\section{Free sulfate as the single unknown of an acid metal sulfate bath}

A plating bath made from sulfuric acid and the sulfate of a divalent metal M (copper or cobalt, for instance) contains sulfate in three forms: the free ion, bisulfate, and the neutral ion pair with the metal. Two equilibria and three conservation laws fix five concentrations. This section reduces them to one equation for free sulfate, proves that it has a single positive root, and derives a safe way to compute that root.

\subsection{Premises and conventions}

The bath is prepared with a concentration $A>0$ of H$_2$SO$_4$ and a concentration $C>0$ of MSO$_4$, both per volume of finished solution. The premises are as follows.

\begin{enumerate}
\item The first proton of H$_2$SO$_4$ is fully dissociated, and so is MSO$_4$ apart from the pairing in premise 3.
\item Bisulfate dissociates reversibly, HSO$_4^-\rightleftharpoons$ H$^+$ + SO$_4^{2-}$.
\item The metal ion forms one complex, the neutral pair, by M$^{2+}$ + SO$_4^{2-}\rightleftharpoons$ MSO$_4^0$.
\item The self-dissociation of water and the hydrolysis of M$^{2+}$ are left out of the balances.
\item Temperature, pressure and the activity coefficients are fixed.
\end{enumerate}

The equilibrium concentrations are written
\begin{equation}
h=[\mathrm{H^+}],\quad s=[\mathrm{SO_4^{2-}}],\quad b=[\mathrm{HSO_4^-}],\quad m=[\mathrm{M^{2+}}],\quad p=[\mathrm{MSO_4^0}].
\end{equation}

The chemical potential of solute $i$ is $\mu_i=\mu_i^\circ+RT\ln(\gamma_i c_i/c^\circ)$, where $c^\circ$ is the standard concentration and $\gamma_i$ the activity coefficient. Equilibrium of the two reactions requires
\begin{equation}
\mu_{\mathrm{HSO_4}}=\mu_{\mathrm H}+\mu_{\mathrm{SO_4}},\qquad
\mu_{\mathrm{MSO_4}}=\mu_{\mathrm M}+\mu_{\mathrm{SO_4}} .
\end{equation}
Inserting the chemical potentials and collecting the logarithms gives
\begin{equation}
\frac{hs}{b}=K_2,\qquad \frac{p}{ms}=K_p,
\label{eq:massaction}
\end{equation}
with
\begin{equation}
K_2=K_2^\circ c^\circ\frac{\gamma_b}{\gamma_h\gamma_s},\qquad
K_p=\frac{K_p^\circ}{c^\circ}\,\frac{\gamma_m\gamma_s}{\gamma_p}.
\end{equation}
Here $K_2^\circ$ and $K_p^\circ$ are the dimensionless thermodynamic constants. By premise 5 both $K_2$ and $K_p$ are positive constants. The first is a dissociation constant with the dimension of a concentration; the second is an association constant with the inverse dimension.

\subsection{Reduction to one equation}

Each formula unit of acid brings two protons and one sulfate, and each formula unit of salt brings one metal ion and one sulfate. Conservation of acidic protons, metal and sulfate therefore reads
\begin{align}
\frac{h+b}{2}&=A,\label{eq:proton}\\
m+p&=C,\label{eq:metal}\\
s+b+p&=A+C.\label{eq:sulfate}
\end{align}

Electroneutrality adds no further condition. Equations \eqref{eq:proton}--\eqref{eq:sulfate} give
\begin{equation}
h-b+2(m-s)=(h+b)+2(m+p)-2(s+b+p)=0 .
\end{equation}

Free sulfate cannot vanish. If $s=0$, then \eqref{eq:massaction}, written as $hs=K_2b$ and $p=K_pms$, gives $b=p=0$, and \eqref{eq:sulfate} would demand $A+C=0$. Hence $s>0$.

To eliminate the protons, insert $h=K_2b/s$ into \eqref{eq:proton}. This gives $b(1+K_2/s)/2=A$, so that
\begin{equation}
b=\frac{2As}{K_2+s},\qquad h=\frac{K_2b}{s}=\frac{2AK_2}{K_2+s}.
\label{eq:bh}
\end{equation}
To eliminate the metal, insert $p=K_pms$ into \eqref{eq:metal}. This gives $m(1+K_ps)=C$, so that
\begin{equation}
m=\frac{C}{1+K_ps},\qquad p=\frac{CK_ps}{1+K_ps}.
\label{eq:mp}
\end{equation}
Putting $b$ and $p$ into the sulfate balance \eqref{eq:sulfate} leaves
\begin{equation}
\boxed{\;\Phi(s)\equiv s+\frac{2As}{K_2+s}+\frac{CK_ps}{1+K_ps}=A+C\;}
\label{eq:main}
\end{equation}

Conversely, let $s>0$ satisfy \eqref{eq:main}, and define the other four concentrations by \eqref{eq:bh} and \eqref{eq:mp}. All four are positive, and they satisfy both mass-action laws and all three balances. Positive roots of \eqref{eq:main} and physical equilibrium states thus correspond one to one.

\subsection{Existence and uniqueness}

Differentiation of $\Phi$ gives
\begin{equation}
\Phi'(s)=1+\frac{2AK_2}{(K_2+s)^2}+\frac{CK_p}{(1+K_ps)^2}.
\label{eq:slope}
\end{equation}
Every term is positive for $s\ge0$, so $\Phi$ is continuous and strictly increasing there. At the lower end $\Phi(0)=0<A+C$. At $s=A+C$ the first term of $\Phi$ alone equals $A+C$ and the other two are positive, so $\Phi(A+C)>A+C$. The intermediate value theorem supplies a root between these points, and strict monotonicity excludes a second one on the positive axis. The root, called $s_*$ where it must be distinguished from the variable, obeys
\begin{equation}
0<s_*<A+C .
\end{equation}
The whole speciation is therefore unique, since \eqref{eq:bh} and \eqref{eq:mp} assign one value of $h,b,m,p$ to it.

\subsection{The root as an eigenvalue}

Equation \eqref{eq:main} can also be solved by diagonalising a symmetric matrix. Use the identities
\begin{equation}
\frac{2As}{K_2+s}=A\left(2-\frac{2K_2}{s+K_2}\right),\qquad
\frac{CK_ps}{1+K_ps}=C-\frac{C/K_p}{s+1/K_p}
\end{equation}
in \eqref{eq:main}. The constant terms combine to $A$, and
\begin{equation}
s+A-\frac{2AK_2}{s+K_2}-\frac{C/K_p}{s+1/K_p}=0 .
\label{eq:secular}
\end{equation}
Now consider the real symmetric matrix
\begin{equation}
\mathsf H=\begin{pmatrix}
-A&\sqrt{2AK_2}&\sqrt{C/K_p}\\
\sqrt{2AK_2}&-K_2&0\\
\sqrt{C/K_p}&0&-1/K_p
\end{pmatrix}.
\label{eq:matrix}
\end{equation}
Let $s>0$ be an eigenvalue with eigenvector $(v_1,v_2,v_3)$. The second and third rows of $\mathsf Hv=sv$ give
\begin{equation}
v_2=\frac{\sqrt{2AK_2}}{s+K_2}\,v_1,\qquad v_3=\frac{\sqrt{C/K_p}}{s+1/K_p}\,v_1 .
\end{equation}
Therefore $v_1\neq0$, because otherwise the whole vector would vanish. Substitution into the first row and division by $v_1$ reproduces \eqref{eq:secular}. The steps can be reversed, so the positive eigenvalues of $\mathsf H$ are the positive roots of \eqref{eq:main}. There is one such root, and its eigenvector is fixed up to a factor. Since a symmetric matrix has real eigenvalues, $s_*$ is the largest eigenvalue of $\mathsf H$.

The characteristic polynomial, multiplied by $K_p$, is
\begin{equation}
(s+A)(s+K_2)(1+K_ps)-2AK_2(1+K_ps)-C(s+K_2).
\end{equation}
Setting it to zero and collecting powers of $s$ yields the cubic
\begin{equation}
K_ps^3+(1+K_2K_p+AK_p)s^2+(K_2+A-C-AK_2K_p)s-(A+C)K_2=0 .
\label{eq:cubic}
\end{equation}
Its first two coefficients are positive and its last is negative. Whatever the sign of the third coefficient, the sequence changes sign once. Descartes' rule then gives one positive root, which confirms the monotonicity argument. The other two roots are real, as eigenvalues of $\mathsf H$, and nonzero, as the constant term does not vanish; they are negative and describe no solution of positive concentrations.

\subsection{An iteration that cannot overshoot}

A second differentiation gives
\begin{equation}
\Phi''(s)=-\frac{4AK_2}{(K_2+s)^3}-\frac{2CK_p^2}{(1+K_ps)^3}<0\qquad(s\ge0).
\label{eq:curvature}
\end{equation}
Thus $\Phi$ is strictly concave, and each of its tangents lies above the curve except at the point of contact. Newton's iteration for \eqref{eq:main} is
\begin{equation}
s_{n+1}=s_n+\frac{A+C-\Phi(s_n)}{\Phi'(s_n)} .
\label{eq:newton}
\end{equation}
Suppose $0\le s_n<s_*$. The numerator is positive, so $s_{n+1}>s_n$. The tangent at $s_n$ reaches the value $A+C$ at $s_{n+1}$, and since the curve lies below the tangent, $\Phi(s_{n+1})<A+C$ and $s_{n+1}<s_*$. The iterates increase and are bounded, so they converge. In the limit the correction in \eqref{eq:newton} must vanish, and the limit is therefore $s_*$.

The start $s_0=0$ satisfies the condition. With $\Phi'(0)=1+(2/K_2)A+CK_p$, the first iterate is the explicit lower bound
\begin{equation}
s_1=\frac{A+C}{1+(2/K_2)A+CK_p}<s_* .
\label{eq:first}
\end{equation}

\subsection{Response to acid and salt}

At fixed $K_2$ and $K_p$, differentiate \eqref{eq:main} with respect to $A$ and $C$, remembering that $\Phi$ depends on them both explicitly and through $s$. The result is
\begin{equation}
\frac{\partial s}{\partial A}=\frac{K_2-s}{(K_2+s)\,\Phi'(s)},\qquad
\frac{\partial s}{\partial C}=\frac{1}{(1+K_ps)\,\Phi'(s)} .
\label{eq:response}
\end{equation}
Added salt raises free sulfate. Added acid can act in either direction, because it brings one sulfate ion together with two protons that can bind sulfate. The sign depends on whether $s$ lies above or below $K_2$. To decide this without solving for $s$, evaluate
\begin{equation}
\Phi(K_2)-(A+C)=K_2-\frac{C}{1+K_2K_p}.
\label{eq:threshold}
\end{equation}
The acid concentration has cancelled. Since $\Phi$ increases, $s_*>K_2$ holds if and only if
\begin{equation}
C>K_2(1+K_2K_p).
\label{eq:criterion}
\end{equation}
When \eqref{eq:criterion} holds, acid lowers free sulfate at every $A>0$. With the opposite inequality it raises free sulfate at every $A>0$, and with equality $s_*=K_2$ for every $A$.

In each case $s_*$ is monotonic in $A$ and stays on its side of $K_2$, so it remains bounded as $A\to\infty$. Dividing \eqref{eq:main} by $A$ then gives $s_*/(K_2+s_*)\to1/2$, hence $s_*\to K_2$. The free metal concentration $m=C/(1+K_ps)$ moves opposite to $s$ when acid is added at fixed $C$.

\subsection{Effect of pairing on the metal electrode}

For the reversible two-electron reduction of M$^{2+}$ to pure solid metal of unit activity, the Nernst equation for the reduction potential is
\begin{equation}
E=E^\circ+\frac{1}{2}\,\frac{RT}{F}\ln\frac{\gamma_m m}{c^\circ},
\end{equation}
where $F$ is the Faraday constant. Take as reference a solution with the same $\gamma_m$ in which all the metal is free, $m=C$. Subtracting its potential and using \eqref{eq:mp} gives the shift due to pairing,
\begin{equation}
\Delta E=\frac{1}{2}\,\frac{RT}{F}\ln\frac mC=-\frac{1}{2}\,\frac{RT}{F}\ln(1+K_ps_*)<0 .
\label{eq:nernst}
\end{equation}

\subsection{Numerical illustration: a cobalt sulfate bath}

Take M = Co, with $A=20$ mol\,m$^{-3}$ of sulfuric acid and $C=100$ mol\,m$^{-3}$ of cobalt sulfate at 298 K. The unit mol\,m$^{-3}$ equals mmol\,L$^{-1}$. The model uses an assumed bisulfate dissociation constant $K_2=30$ mol\,m$^{-3}$ and an assumed cobalt sulfate pair constant $K_p=0.02$ m$^3$\,mol$^{-1}$, both taken to apply in the ionic medium of this bath. The numbers below are results of this model.

The total sulfate is $A+C=120$ mol\,m$^{-3}$. Starting from $s_0=0$, equations \eqref{eq:first} and \eqref{eq:newton} give
\begin{center}
\begin{tabular}{cc}
\hline
Iterate & Free sulfate (mol\,m$^{-3}$)\\
\hline
$s_1$ & 27.6923\\
$s_2$ & 44.8079\\
$s_3$ & 47.0508\\
$s_4$ & 47.0755\\
\hline
\end{tabular}
\end{center}
The iterates rise towards the root $s_*=47.0755$ mol\,m$^{-3}$, which is also the largest eigenvalue of \eqref{eq:matrix}. Equations \eqref{eq:bh} and \eqref{eq:mp} then supply the remaining species:
\begin{center}
\begin{tabular}{lc}
\hline
Species & Concentration (mol\,m$^{-3}$)\\
\hline
SO$_4^{2-}$ & 47.08\\
HSO$_4^-$ & 24.43\\
H$^+$ & 15.57\\
Co$^{2+}$ & 51.51\\
CoSO$_4^0$ & 48.49\\
\hline
\end{tabular}
\end{center}

The fraction of cobalt bound in pairs is 48.5 per cent. The right side of \eqref{eq:criterion} is 48 mol\,m$^{-3}$, which is smaller than $C$, so acid lowers free sulfate in this bath. Equation \eqref{eq:response} gives the slope $\partial s/\partial A=-0.128$, and the free cobalt concentration rises accordingly. By \eqref{eq:nernst}, pairing shifts the reversible cobalt potential by $\Delta E=-8.52$ mV relative to the reference solution with all cobalt free.

The curves close in on $s_*=K_2$ from both sides as acid is added, falling for salt concentrations above the threshold \eqref{eq:criterion} and rising for those below it. They show free sulfate against $A$ for five values of $C$, with $K_2=30$ mol\,m$^{-3}$ and $K_p=0.02$ m$^3$\,mol$^{-1}$ held fixed. At the threshold itself, $C=48$ mol\,m$^{-3}$, the curve is flat.

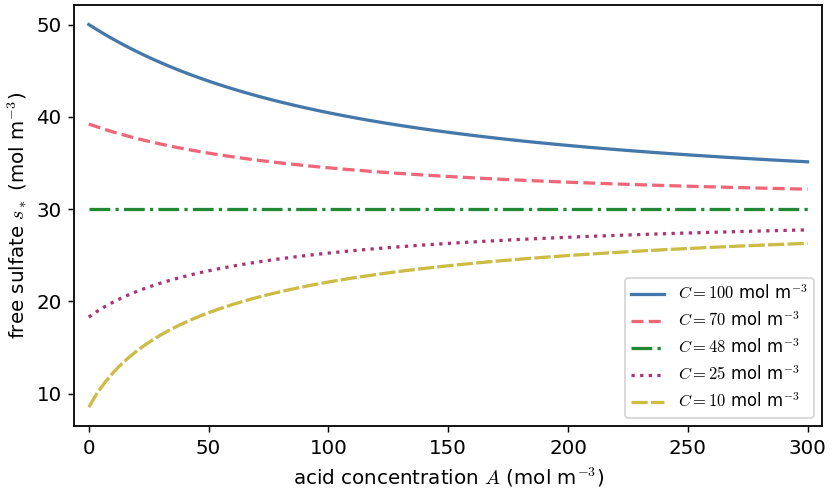

